# Appendix: Limits and scaling of word-line creep-up after a read

## Model and conventions

After a read, all word lines of a block fall together from a voltage above the programmed threshold $V_{th}>0$ to zero, at a constant rate $r$. They are held at zero for a time $t_d$ and then float for a time $t$. Every cell has the same threshold, defined as the gate-to-channel voltage above which it conducts, and the stored charge is fixed throughout. Voltages are measured from the common zero of source and bit line.

Three constant capacitances are counted per word line:

- $C_c$, between the word line and the channels it surrounds;
- $C_s$, between those channels and nodes at fixed potential;
- $C_p$, between the word line and nodes at fixed potential.

The word lines move in unison and the array is taken as uniform, so capacitances between word lines carry no changing charge. A conductance $G$ per word line, ohmic by assumption, returns the isolated channel to zero. A floating word line has no leakage. The coupling ratios are

$$g_c=\frac{C_c}{C_c+C_s},\qquad g_w=\frac{C_c}{C_c+C_p}.$$

## Dimensional analysis

The rise $\Delta V$ depends on $V_{th}$, $C_c$, $C_s$, $C_p$, $G$, $t_d$, $t$ and the duration $t_r=V_{th}/r$ of the fall from $V_{th}$ to zero. These nine quantities, $\Delta V$ included, involve three independent dimensions: voltage, capacitance and time. Six dimensionless groups remain:

$$\frac{\Delta V}{V_{th}}=f(s,p,\rho,\delta,\theta),$$

$$s=\frac{C_s}{C_c},\quad p=\frac{C_p}{C_c},\quad \rho=\frac{t_r}{\tau},\quad \delta=\frac{t_d}{\tau},\quad \theta=\frac{t}{\tau},\quad \tau=\frac{C_c+C_s}{G}.$$

In these variables $g_c=1/(1+s)$ and $g_w=1/(1+p)$.

## The scaling function

**Fall.** The channel stays at zero until the word lines reach $V_{th}$, where the cells turn off. With time $u$ counted from that moment, charge balance on the channel gives

$$\frac{dV_{ch}}{du}=-g_c r-\frac{V_{ch}}{\tau},\qquad V_{ch}(0)=0.$$

At the end of the fall,

$$V_{ch}=-g_cV_{th}\,\frac{1-e^{-\rho}}{\rho}.$$

The cells stay off. Recovery can only raise the channel, so $V_{ch}\ge-g_c(V_{th}-V_w)$ at word-line voltage $V_w$. Hence $V_w-V_{ch}\le V_{th}-(1-g_c)(V_{th}-V_w)<V_{th}$ for $V_w<V_{th}$ and $g_c<1$.

**Hold.** With the word lines at zero, the channel voltage decays by the factor $e^{-\delta}$.

**Float.** The word-line charge $C_c(V_w-V_{ch})+C_pV_w$ is now conserved, so $dV_w=g_w\,dV_{ch}$. Inserting this in the channel balance gives

$$(C_c+C_s-g_wC_c)\frac{dV_{ch}}{dt}=-GV_{ch}.$$

The time constant is therefore $\tau_f=\tau(1-x)$, where

$$x=g_cg_w=\frac{1}{(1+s)(1+p)}.$$

Combining the three stages,

$$\boxed{\frac{\Delta V}{V_{th}}=x\,\frac{1-e^{-\rho}}{\rho}\,e^{-\delta}\left(1-e^{-\theta/(1-x)}\right)}$$

For a fast fall, no hold and full recovery ($\rho\to0$, $\delta=0$, $\theta\to\infty$), the channel first reaches $-g_cV_{th}$ and the word lines then rise by

$$\Delta V=g_wg_cV_{th}.$$

## Capacitance regimes

The limits in $s$ and $p$ are taken for a fast fall, no hold and full recovery. Expansion of $1/(1+s)$ gives

$$g_c=1-s+O(s^2)\quad(s\ll1),\qquad g_c=\frac1s\left[1-\frac1s+O(s^{-2})\right]\quad(s\gg1).$$

The leading forms $1$ and $1/s$ meet at $s=1$, where $g_c=1/2$. The same expressions with $p$ in place of $s$ describe $g_w$, with crossover at $p=1$. Three combinations follow:

- both small: $x\simeq1-s-p$;
- one small, one large ($s\ll1\ll p$): $x\simeq(1-s-1/p)/p$;
- both large: $x\simeq(1-1/s-1/p)/(sp)$.

The remainder of the first form is

$$x-(1-s-p)=\frac{s^2+sp+p^2+sp(s+p)}{(1+s)(1+p)}>0,$$

so the linear form underestimates the rise.

## Time regimes

For each time parameter, the table gives the factor it contributes. The crossover is the point where the leading small-side and large-side forms meet; for $\delta$, it is where the initial line $1-\delta$ reaches the final value zero.

| Parameter | Small side | Large side | Crossover |
|---|---|---|---|
| Fall, $\rho$ | $1-\rho/2$ | $(1-e^{-\rho})/\rho\to1/\rho$ | $\rho=1$ |
| Hold, $\delta$ | $1-\delta$ | $e^{-\delta}$ | $\delta=1$ |
| Float, $\theta$ | $\dfrac{\theta}{1-x}\left[1-\dfrac{\theta}{2(1-x)}\right]$ | $1-e^{-\theta/(1-x)}$ | $\theta=1-x$ |

The float crossover depends on the capacitances. Since $x/(1-x)=1/(s+p+sp)$, the early rise for $\rho\to0$ and $\delta=0$ is

$$\frac{\Delta V}{V_{th}}\simeq\frac{\theta}{s+p+sp}\left[1-\frac{\theta(1+s)(1+p)}{2(s+p+sp)}\right].$$

For small $s$ and $p$ the crossover moves to $\theta\simeq s+p$. At fixed $V_{th}$, $\tau$, $\rho$ and $\delta$, a larger $x$ raises the final voltage and shortens the time constant $\tau_f=\tau(1-x)$.

## Threshold regimes

At fixed fall rate, $\rho=V_{th}/(r\tau)$. With no hold and full recovery,

$$\Delta V=x\,r\tau\left(1-e^{-V_{th}/(r\tau)}\right).$$

For $V_{th}\ll r\tau$ this becomes $xV_{th}[1-V_{th}/(2r\tau)]$. For $V_{th}\gg r\tau$ it saturates at $xr\tau$, with correction $-xr\tau e^{-V_{th}/(r\tau)}$. The crossover is $V_{th}=r\tau$. The expression increases with $V_{th}$, so among uniformly programmed blocks the one in the highest state has the largest rise. For $V_{th}\le0$ the cells do not turn off before the word lines reach zero, and the model gives no rise.

## Numbers for a four-bit cell block

Let every cell be in the highest state, with $V_{th}=$ 6 V. The model block has assumed capacitance ratios $s=$ 0.2 and $p=$ 0.3, an assumed recovery time $\tau=$ 0.1 ms, an assumed fall rate $r=$ 1000 V/ms and an assumed hold $t_d=$ 0.01 ms. All results below belong to this model.

The coupling ratios are $g_c=$ 0.833 and $g_w=$ 0.769. For a fast fall, the channel reaches −5 V; with no hold and full recovery, the word lines then rise by 3.85 V. The linear form $1-s-p$ would give 3 V.

| Quantity | Value | Crossover |
|---|---|---|
| $s$ | 0.2 | 1 |
| $p$ | 0.3 | 1 |
| $\rho$ | 0.0600 | 1 |
| $\delta$ | 0.100 | 1 |
| $V_{th}$ | 6 V | 100 V |

Each of these quantities lies on the small side of its crossover. The fall contributes a factor 0.971 and the hold a factor 0.905, which lowers the final rise to 3.38 V. The float crossover lies at $\tau_f=$ 0.0359 ms, and the rise develops as follows:

| Float time (ms) | $\Delta V$ (V) |
|---|---|
| 0.005 | 0.439 |
| 0.05 | 2.54 |
| 0.5 | 3.38 |

The first time lies below the crossover and the other two above it.

The word-line rise $\Delta V$ is plotted against the float time $t$ for $V_{th}=$ 6 V, $s=$ 0.2, $p=$ 0.3, $\tau=$ 0.1 ms, a fall rate of 1000 V/ms and a hold of 0.01 ms. The full result follows the early linear form at short times and levels off at the final rise. These two limiting forms meet at $t=\tau_f$, where the full result lies below both, at 2.14 V.

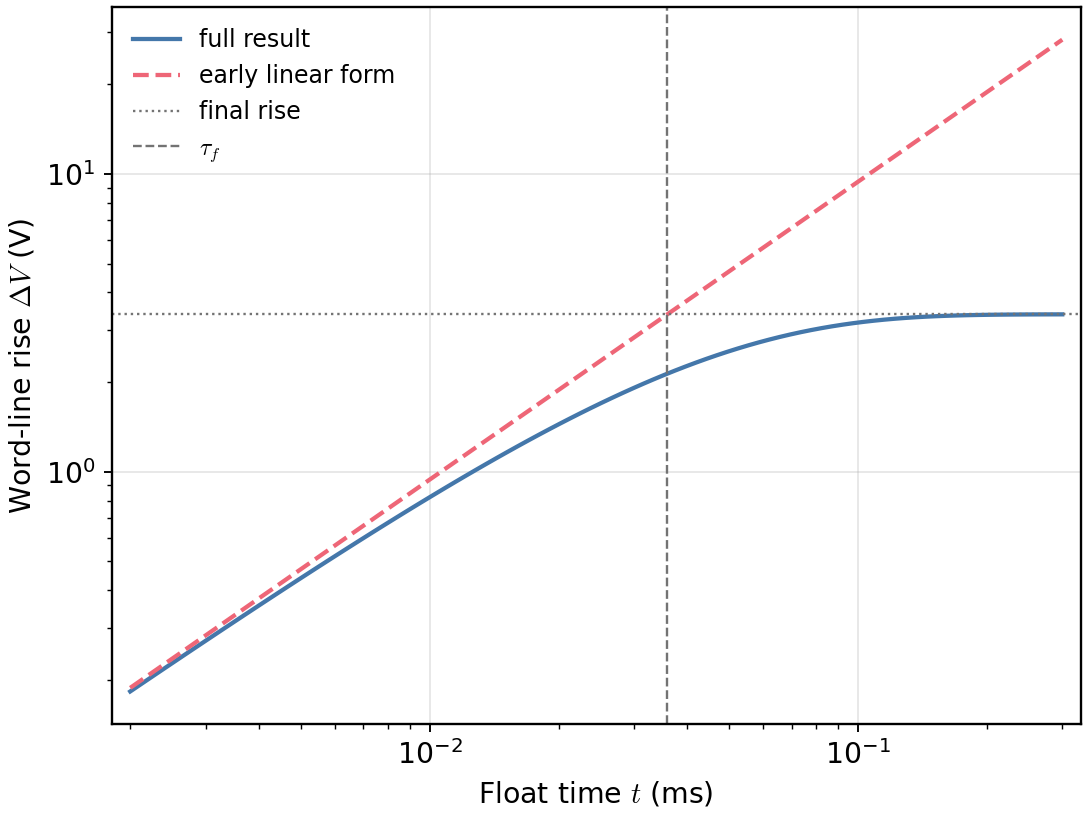

To keep the final rise at or below a limit $\Delta V_{max}<xV_{th}(1-e^{-\rho})/\rho$, the hold must satisfy

$$t_d\ge\tau\ln\left[\frac{xV_{th}}{\Delta V_{max}}\,\frac{1-e^{-\rho}}{\rho}\right].$$

For a limit of 0.1 V this requires 0.362 ms. The hold grows in proportion to $\tau$ at fixed $\rho$, but only logarithmically as the limit is tightened: halving $\Delta V_{max}$ adds $\tau\ln2=$ 0.0693 ms.